# Magic angular momenta in a three-electron quantum dot

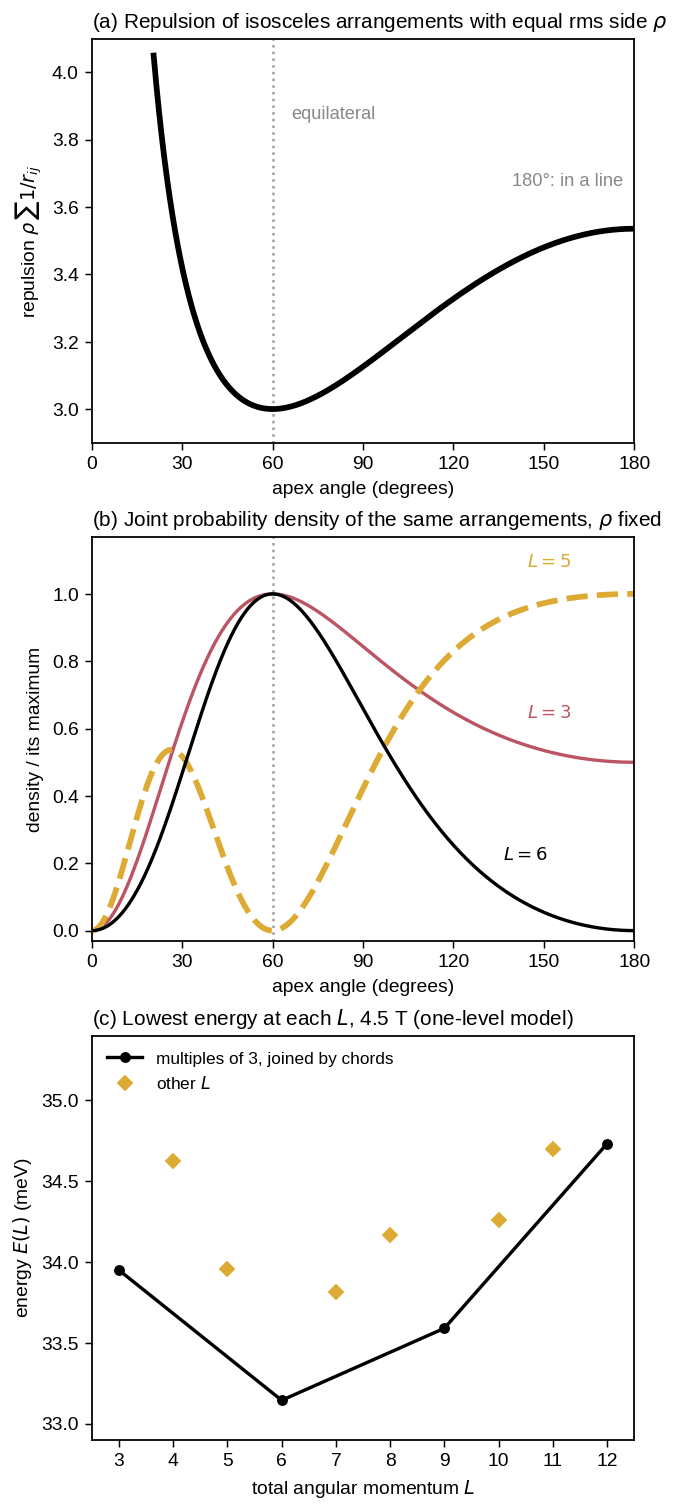

**Magic angular momenta** are the values of total angular momentum $L$ (in units of $\hbar$) at which a few confined electrons can form an especially favourable arrangement. The example is a model of three electrons with parallel spins in a circular InGaAs dot, in a perpendicular magnetic field and restricted to the lowest Landau level. Its magic values are the multiples of 3.

## Why the triangle vanishes at $L=5$

Panel (a) compares shapes of equal size, $\rho$ being the root-mean-square distance between electrons. Repulsion is least for the equilateral triangle. Yet on the same dotted line in panel (b), the dashed $L=5$ density falls to zero.

The cause is symmetry. Turning a centred equilateral triangle by 120° multiplies the wave function by $e^{2\pi iL/3}$. The same turn merely passes each electron to the next corner. This cyclic relabelling amounts to two exchanges, so the two sign changes required by the Pauli principle cancel and the wave function must stay the same. Both statements can hold only if $L$ is a multiple of 3 or the amplitude is zero.

A similar rule governs the right edge, where one electron sits midway between the other two. A half-turn multiplies the wave function by $(-1)^L$, but it also exchanges the outer pair, which must reverse the sign. Even $L$ is therefore excluded from the line, as one of the three curves shows. The $L=5$ state is allowed there and has its maximum there, at a shape whose repulsion in panel (a) is about 18% above the minimum.

## Why the other values are never ground states

Panel (c) adds the energy of confinement and motion in the field. At $L=5$ the black chord passes near 33.4 meV, and the diamond lies about half a meV above it. Every other diamond also lies above its chord.

This matters beyond the field drawn. Within the model,

$$E(L)=E_0+L\delta+E_C\,\mathcal V(L),$$

where $E_0$ is common to all $L$, $\delta$ is the cost of one unit of angular momentum, $E_C$ is the Coulomb energy scale and $\mathcal V(L)$ is the dimensionless repulsion. Changing the field shifts the whole plot, tilts it through $\delta$ and stretches the repulsion through $E_C$. None of these can carry a diamond below its chord. Since a chord never dips below its lower end, one of the neighbouring multiples of 3 always has less energy.

Which multiple wins depends on the field: larger $L$ spreads the electrons and weakens their repulsion, but costs more $\delta$. At 4.5 T the winner is the lowest dot in panel (c). Including higher Landau levels shifts the fields at which the ground state changes, but leaves this winner in place.